\section*{Resolution of a thermally scanned Fourier spectrometer}

A Mach--Zehnder interferometer with one heated arm turns the spectrum of light into a signal that oscillates with temperature, and a Fourier transform recovers the spectrum. The problem is to infer the resolution of such an instrument and the thermo-optic parameters of its silicon rib arm from fringe counts taken near 1310 nm, and to follow the errors of the data into each result. At every paragraph headed ``Predict'', write down an answer before reading on.

\subsection*{The instrument and the data}

Let $\nu$ be the optical frequency, $\lambda=c/\nu$ the vacuum wavelength and $n$ the effective index of the guided mode. The model has three premises.
\begin{enumerate}
\item Each arm guides one mode of one polarization without loss. Both couplers are lossless and divide the power equally at every frequency used.
\item The heated arm has the fixed length $L=20$ mm. Its temperature $T$ is raised uniformly from 293 K by an amount $\theta$, which is swept from zero to $\Delta T=80$ K so slowly that each reading is a steady state. The other arm stays at the starting temperature.
\item The effective index responds linearly,
\begin{equation}\label{eq:index}
n(\nu,\theta)=n_0(\nu)+a(\nu)\,\theta ,
\end{equation}
where the thermo-optic coefficient $a=\partial n/\partial T$ of the mode is an unknown function of frequency.
\end{enumerate}

Five lasers are sent through the instrument in turn. Their frequencies are $\nu_j=\nu_0+js$ for $j=-2,\dots,2$, with $\nu_0=c/\lambda_0$, $\lambda_0=1310$ nm and $s=3$ THz. The count $m_j$ is the number of periods, including the fraction, through which the output passes during one sweep. All readings and their errors are made up for this exercise.

\begin{center}
\begin{tabular}{rcc}
$j$ & $\lambda_j$ (nm) & $m_j$ \\ \hline
$-2$ & 1345.3 & 230.34 \\
$-1$ & 1327.4 & 234.21 \\
$0$ & 1310.0 & 238.19 \\
$1$ & 1293.0 & 242.13 \\
$2$ & 1276.5 & 246.14
\end{tabular}
\end{center}

The counts have independent Gaussian errors of zero mean and standard deviation $\sigma=0.02$. The laser frequencies are treated as free of error. The same sweep is repeated for every laser, so the errors of $\Delta T$ and $L$, with standard deviations $\sigma_T=1$ K and $\sigma_L=0.02$ mm, are common to all counts. They are independent of each other and of the counting errors. Every $\pm$ below denotes one standard deviation.

\subsection*{What a fringe count measures}

Write the guided wave as $\exp[i(\beta z-2\pi\nu t)]$ with $\beta=2\pi\nu n/c$, and measure the progress of the sweep by $u=\theta/\Delta T$, which runs from 0 to 1. By Eq.~\eqref{eq:index}, the phase of the heated arm relative to the other arm is
\begin{equation}\label{eq:phase}
\phi=\phi_0(\nu)+2\pi N(\nu)\,u,\qquad N(\nu)=K\nu\,a(\nu),\qquad K=\frac{L\,\Delta T}{c},
\end{equation}
where $\phi_0$ is the phase difference before heating. We take $a>0$, so that the phase grows during the sweep.

Each coupler passes the amplitude $1/\sqrt2$ straight on and $i/\sqrt2$ across. A unit amplitude at one input therefore leaves the two outputs as $(e^{i\phi}-1)/2$ and $i(e^{i\phi}+1)/2$, with powers $\sin^2(\phi/2)$ and $\cos^2(\phi/2)$. For a line of power $P$ and frequency $\nu_\ell$, the second output minus the first is
\begin{equation}\label{eq:signal}
D(u)=P\cos(\phi_0+2\pi N_\ell u),\qquad N_\ell=N(\nu_\ell).
\end{equation}
This signal passes through $N_\ell$ periods, so $m_j$ is a measurement of $N(\nu_j)$ whatever the value of $\phi_0$.

\paragraph{Predict.} Suppose that $a$ did not depend on frequency. What count would the middle row of the table imply for the last row?

\medskip
With constant $a$, Eq.~\eqref{eq:phase} makes the count proportional to frequency. The last row would read $m_0\nu_2/\nu_0=244.43$. The reading is higher by 1.71, whereas the counting errors give this difference a standard deviation of $\sigma\sqrt{1+(\nu_2/\nu_0)^2}=0.029$. The data therefore call for a coefficient that rises with frequency.

\subsection*{The delay that the heater scans}

\paragraph{Predict.} Heating adds $Ka$ to the phase delay of the arm. Does it add the same amount to the delay of a pulse?

\medskip
The group delay of the arm is $(L/2\pi)\,\partial\beta/\partial\nu=Ln_g/c$, with the group index $n_g=n+\nu\,\partial n/\partial\nu$. Insert Eq.~\eqref{eq:index}, differentiate with respect to temperature and use $\nu\,d/d\nu=-\lambda\,d/d\lambda$:
\begin{equation}\label{eq:b}
b\equiv\frac{\partial n_g}{\partial T}=\frac{d(\nu a)}{d\nu}=a+\nu\frac{da}{d\nu}=a-\lambda\frac{da}{d\lambda}.
\end{equation}
The full sweep thus changes the group delay by
\begin{equation}\label{eq:tau}
\tau=\frac{L\,\Delta T}{c}\,\frac{\partial n_g}{\partial T}=Kb=\frac{dN}{d\nu},
\end{equation}
where the last equality follows from Eq.~\eqref{eq:phase}. The two delays differ by $K\nu\,da/d\nu$, the contribution of the dispersion of the thermo-optic coefficient. The table contains both: the size of a count gives the phase delay $N/\nu$, and the change from row to row gives the group delay.

\subsection*{Line shape and resolution}

\paragraph{Predict.} By how much must the counts of two lines differ for the transform to separate them, and which of the two delays converts that difference into a frequency?

\medskip
Define the transform of the recorded signal at a trial count $Q>0$ by
\begin{equation}
F(Q)=2\int_0^1 D(u)\,e^{-2\pi iQu}\,du ,
\end{equation}
with equal weight for all parts of the sweep. Splitting the cosine of Eq.~\eqref{eq:signal} into two exponentials gives
\begin{equation}\label{eq:line}
F(Q)=P\left[e^{i\phi_0}E(N_\ell-Q)+e^{-i\phi_0}E(-N_\ell-Q)\right],
\end{equation}
where
\begin{equation}
E(y)=\int_0^1 e^{2\pi iyu}\,du=e^{i\pi y}\,\frac{\sin\pi y}{\pi y}.
\end{equation}
The second term of Eq.~\eqref{eq:line} has a modulus of at most $P/[\pi(N_\ell+Q)]$. If $N_\ell$ and $Q$ are no smaller than the smallest count in the table, this is at most 0.069\% of $P$, and we drop it. The line shape is then
\begin{equation}
|F|=P\left|\frac{\sin\pi y}{\pi y}\right|,\qquad y=N_\ell-Q ,
\end{equation}
which is independent of $\phi_0$, peaks at $y=0$ and first vanishes at $y=\pm1$. For several lines, a detector that averages over their beats adds their signals. When two counts differ by one fringe, the contribution of each line to $F$ vanishes at the centre of the other.

We define the resolution $\delta\nu$ as the distance from the peak to the first zero of $|F|$. Where $\tau$ keeps one sign, the relation $Q=N(\nu)$ assigns a single frequency to each trial count. If $\tau$ is also taken as constant across one line, a change of one fringe requires $|\tau|\,\delta\nu=1$ by Eq.~\eqref{eq:tau}. Hence
\begin{equation}\label{eq:res}
\boxed{\;\delta\nu=\frac{1}{|\tau|}=\frac{c}{L\,\Delta T\,|\partial n_g/\partial T|}\;}
\end{equation}
and, to first order in $\delta\nu/\nu$, the resolution in wavelength is
\begin{equation}\label{eq:reslam}
\delta\lambda=\frac{\lambda^2}{c}\,\delta\nu=\frac{\lambda^2}{L\,\Delta T\,|a-\lambda\,da/d\lambda|}.
\end{equation}
The group delay sets the resolution, because separating lines requires their phases to move apart during the sweep.

The numerical factor belongs to the definition. The full width at half maximum of $|F|$ is $1.207\,\delta\nu$. If $\phi_0$ is known, one can instead form the real part of $e^{-i\phi_0}F$, which is $P\sin(2\pi y)/(2\pi y)$ and first vanishes at $\delta\nu/2$. We keep the definition of Eq.~\eqref{eq:res}.

\subsection*{Inverting the counts}

Take $b$ to be linear across the band of the five lasers, $b=b_0+b_1x$ with $x=\nu-\nu_0$, and write $a_0=a(\nu_0)$. Integrating Eq.~\eqref{eq:b} gives $\nu a=\nu_0a_0+b_0x+b_1x^2/2$. With $x=js$, the count is a quadratic in $j$:
\begin{equation}\label{eq:model}
N=N_0+Bj+Cj^2,\qquad N_0=K\nu_0a_0,\quad B=Kb_0s,\quad C=\tfrac12Kb_1s^2 .
\end{equation}
The unknowns are $a_0$, $b_0$ and $b_1$.

\paragraph{Predict.} In a least-squares fit, which rows carry the most weight for the slope $B$? Does the middle row contribute?

\medskip
Rewrite the model as $N=A+Bj+C(j^2-2)$, with $A=N_0+2C$. Over the five values of $j$, the functions $1$, $j$ and $j^2-2$ are mutually orthogonal, and their sums of squares are 5, 10 and 14. The normal equations of least squares therefore separate:
\begin{equation}\label{eq:fit}
A=\frac15\sum_j m_j,\qquad B=\frac1{10}\sum_j j\,m_j,\qquad C=\frac1{14}\sum_j(j^2-2)\,m_j .
\end{equation}
The outer rows weigh most in $B$, and the middle row drops out. The data give $A=238.202$, $B=3.952$ and $C=0.0171$, so that $N_0=238.168$. The slope $B+2Cj$ is positive throughout the band, as the frequency assignment requires.

The sum of squared residuals divided by $\sigma^2$ is $\chi^2=2.8$. With five data and three parameters, $\chi^2$ has mean 2 and standard deviation 2 under the stated errors. The value found lies within one standard deviation of the mean, so the counts are consistent with the model.

The scanned delay at $\nu_0$ and the three parameters follow from Eq.~\eqref{eq:model}:
\begin{equation}\label{eq:inv}
\tau_0=\frac Bs,\qquad a_0=\frac{N_0}{K\nu_0},\qquad b_0=\frac{\tau_0}{K},\qquad b_1=\frac{2C}{Ks^2}.
\end{equation}

\subsection*{How the errors carry through}

A sum $\sum_j w_jm_j$ has the variance $\sigma^2\sum_j w_j^2$, and two such sums with weights $w_j$ and $w'_j$ have the covariance $\sigma^2\sum_j w_jw'_j$. The orthogonal weights of Eq.~\eqref{eq:fit} therefore make $A$, $B$ and $C$ uncorrelated, with variances $\sigma^2/5$, $\sigma^2/10$ and $\sigma^2/14$. Since $N_0=A-2C$ and $\tau_0=B/s$, these two are also uncorrelated, with
\begin{equation}\label{eq:sig}
\sigma_{N_0}^2=\left(\frac15+\frac4{14}\right)\sigma^2=\frac{17}{35}\,\sigma^2,\qquad \sigma_\tau=\frac{\sigma}{s\sqrt{10}} .
\end{equation}
The scanned delay is $\tau_0=(1317.3\pm 2.1)$ fs. Its relative error is 0.16\%, and that of $N_0$ is 0.0059\%. Errors of nonlinear functions of the data are now propagated to first order.

\paragraph{Predict.} The temperature rise is uncertain by 1.25\%. How much of this uncertainty reaches the resolution?

\medskip
None of it does. By Eqs.~\eqref{eq:res} and \eqref{eq:inv}, $\delta\nu=s/B$, which contains neither $L$ nor $\Delta T$: the lasers measure the delay that the sweep really produces. Differentiating $1/\tau_0$ gives
\begin{equation}
\sigma_{\delta\nu}=\frac{\sigma_\tau}{\tau_0^2}=\frac{\sigma\,\delta\nu^2}{s\sqrt{10}} ,
\end{equation}
so a wider spacing of the lasers lowers the error as $1/s$, provided Eq.~\eqref{eq:model} holds across the wider band. At $\lambda_0$ the result is
\begin{equation}
\delta\nu=(759.1\pm 1.2)\ \mathrm{GHz},\qquad \delta\lambda=(4.345\pm 0.007)\ \mathrm{nm}.
\end{equation}

The fit also checks the premise that $\tau$ is constant across a line. The first zeros solve $Bj+Cj^2=\pm1$, and to first order in $C$ they lie at the distances $\delta\nu\,(1\mp C/B^2)$ from the peak. The asymmetry $C/B^2=0.11\%$ is smaller than the relative error of $\delta\nu$, and it cancels to this order in the mean of the two distances.

The coefficients $a_0$ and $b_0$ do contain $K$, whose relative error is
\begin{equation}
\kappa=\sqrt{(\sigma_L/L)^2+(\sigma_T/\Delta T)^2}=1.25\% .
\end{equation}
Equation~\eqref{eq:inv} gives $da_0/a_0=dN_0/N_0-dK/K$ and $db_0/b_0=d\tau_0/\tau_0-dK/K$. Squaring, multiplying and averaging yield
\begin{equation}\label{eq:cov}
\frac{\sigma_a^2}{a_0^2}=\frac{\sigma_{N_0}^2}{N_0^2}+\kappa^2,\qquad \frac{\sigma_b^2}{b_0^2}=\frac{\sigma_\tau^2}{\tau_0^2}+\kappa^2,\qquad \operatorname{cov}(a_0,b_0)=a_0b_0\kappa^2 .
\end{equation}
In the same way the variance of $b_1$ is $(2/Ks^2)^2\sigma^2/14+b_1^2\kappa^2$. With ppm for parts per million, the parameters of the model arm are
\begin{align}
a_0&=(195.0\pm 2.4)\ \mathrm{ppm/K},\\
b_0&=(246.8\pm 3.1)\ \mathrm{ppm/K},\\
b_1&=(0.71\pm 0.22)\ \mathrm{ppm/(K\,THz)}.
\end{align}

\paragraph{Predict.} The dispersive part of the group coefficient is $g=b_0-a_0$. Is its error $\sqrt{\sigma_a^2+\sigma_b^2}$?

\medskip
It is not, because a wrong $K$ moves $a_0$ and $b_0$ in the same direction. Their correlation coefficient is 0.992. Subtracting twice the covariance of Eq.~\eqref{eq:cov} from the sum of the variances leaves
\begin{equation}
\sigma_g^2=\left(\frac{\sigma_\tau}{K}\right)^2+\left(\frac{\sigma_{N_0}}{K\nu_0}\right)^2+g^2\kappa^2 .
\end{equation}
Thus $g=(51.8\pm 0.8)$ ppm/K, whereas ignoring the correlation would give the larger error 4.0 ppm/K. By Eq.~\eqref{eq:b}, the slope of the thermo-optic coefficient at $\lambda_0$ is $da/d\lambda=-g/\lambda_0=-0.040$ ppm/(K\,nm).

In the ratio of the two coefficients, $K$ cancels and the relative errors of $\tau_0$ and $N_0$ add in quadrature:
\begin{equation}
\rho=\frac{b_0}{a_0}=\frac{\nu_0\tau_0}{N_0}=1.266\pm 0.002.
\end{equation}
The resolving power $\nu_0/\delta\nu=\rho N_0=301.5$ therefore exceeds the number of fringes. Using $a_0$ in place of $b_0$ in Eq.~\eqref{eq:res} would give $\delta\lambda=\lambda_0/N_0=5.50$ nm, too wide by the factor $\rho$.

\subsection*{Locating an unknown line}

A sixth source, known to be a single line inside the band, gives the made-up count $m=243.52$ with an independent error $\sigma$.

\paragraph{Predict.} Is its frequency uncertain by about $\delta\nu$? Where would a calibration with constant $a$ put it?

\medskip
Treat $j$ as continuous and solve Eq.~\eqref{eq:model} for $N=m$. The root inside the band is
\begin{equation}
j=\frac{2(m-N_0)}{B+\sqrt{B^2+4C(m-N_0)}}=1.346,
\end{equation}
which means $x=js=4.039$ THz and $\lambda=1287.28$ nm. Varying the equation $m=A+Bj+C(j^2-2)$ gives
\begin{equation}
(B+2Cj)\,dj=dm-dA-j\,dB-(j^2-2)\,dC .
\end{equation}
The four errors on the right are uncorrelated, so
\begin{equation}
\sigma_x=\frac{s\,\sigma}{B+2Cj}\sqrt{1+\frac15+\frac{j^2}{10}+\frac{(j^2-2)^2}{14}}=18\ \mathrm{GHz},
\end{equation}
or 0.10 nm. This is less than a tenth of $\delta\nu$: the position of a single line is set by the counting error, while the resolution corresponds to a whole fringe.

A calibration with constant $a$ would give $x=\nu_0(m-N_0)/N_0=5.14$ THz. It stretches small offsets by the factor $\rho$, and it misplaces this line by more than $\delta\nu$.

The fitted calibration and the one with constant $a$ turn the same transform, that of the line with $m=243.52$, into two different spectra. The figure shows $|F|/P$ against $x$, with the trial count $Q$ converted to frequency by Eq.~\eqref{eq:model} in one curve and by $Q=N_0\nu/\nu_0$ in the other. Taking $a$ as constant moves the peak from 4.04 to 5.14 THz, beyond the first zero of the fitted curve, and widens the distance from peak to first zero from 0.75 to 0.96 THz.

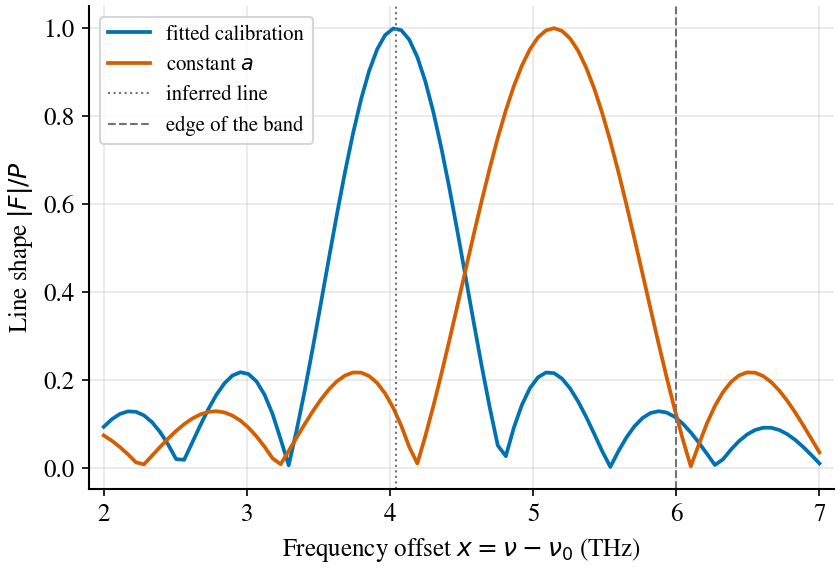

\subsection*{Changing the premises}

\paragraph{Predict.} Let the arm lengthen to $L(1+\alpha\theta)$ on heating, with the same table of counts. Which must be revised, the resolution or $\partial n_g/\partial T$?

\medskip
To first order in $\theta$, the optical length now grows by $L(a+\alpha n_0)\theta$. In Eq.~\eqref{eq:phase}, $a$ is replaced by $a+\alpha n_0$, and Eq.~\eqref{eq:tau} becomes
\begin{equation}
\tau=K\left(\frac{\partial n_g}{\partial T}+\alpha n_g\right),
\end{equation}
with $n_g$ taken at the starting temperature. The delay is still $dN/d\nu$, so the inferred resolution stands, but the fitted $b_0$ now represents the whole bracket. For free expansion take the compiled value for silicon at the starting temperature, $\alpha=2.6$ ppm/K (Kaye and Laby Online), and an assumed group index $n_g=3.7$. Then $\alpha n_g=9.6$ ppm/K, and the model's $\partial n_g/\partial T$ becomes 237.2 ppm/K. This shift exceeds $\sigma_b$, and the counts cannot detect it, since they depend on the sum of the two terms.

\paragraph{Predict.} Return to an arm of fixed length. How long must it be to reach $\delta\lambda_*=1$ nm at $\lambda_0$, with the same cross-section and the same temperature sweep?

\medskip
By Eq.~\eqref{eq:reslam}, the product $L\,\delta\lambda$ is fixed when the sweep and the waveguide are unchanged. The required length is
\begin{equation}
L_*=L\,\frac{\delta\lambda}{\delta\lambda_*}=\frac{\lambda_0^2}{\delta\lambda_*\,\Delta T\,b_0}=(86.9\pm 0.2)\ \mathrm{mm}.
\end{equation}
Its relative error is $\sqrt{(\sigma_\tau/\tau_0)^2+(\sigma_L/L)^2}$. The thermometer again drops out, because the counts determine the product $\Delta T\,b_0=c\tau_0/L$, the change of group index over the sweep.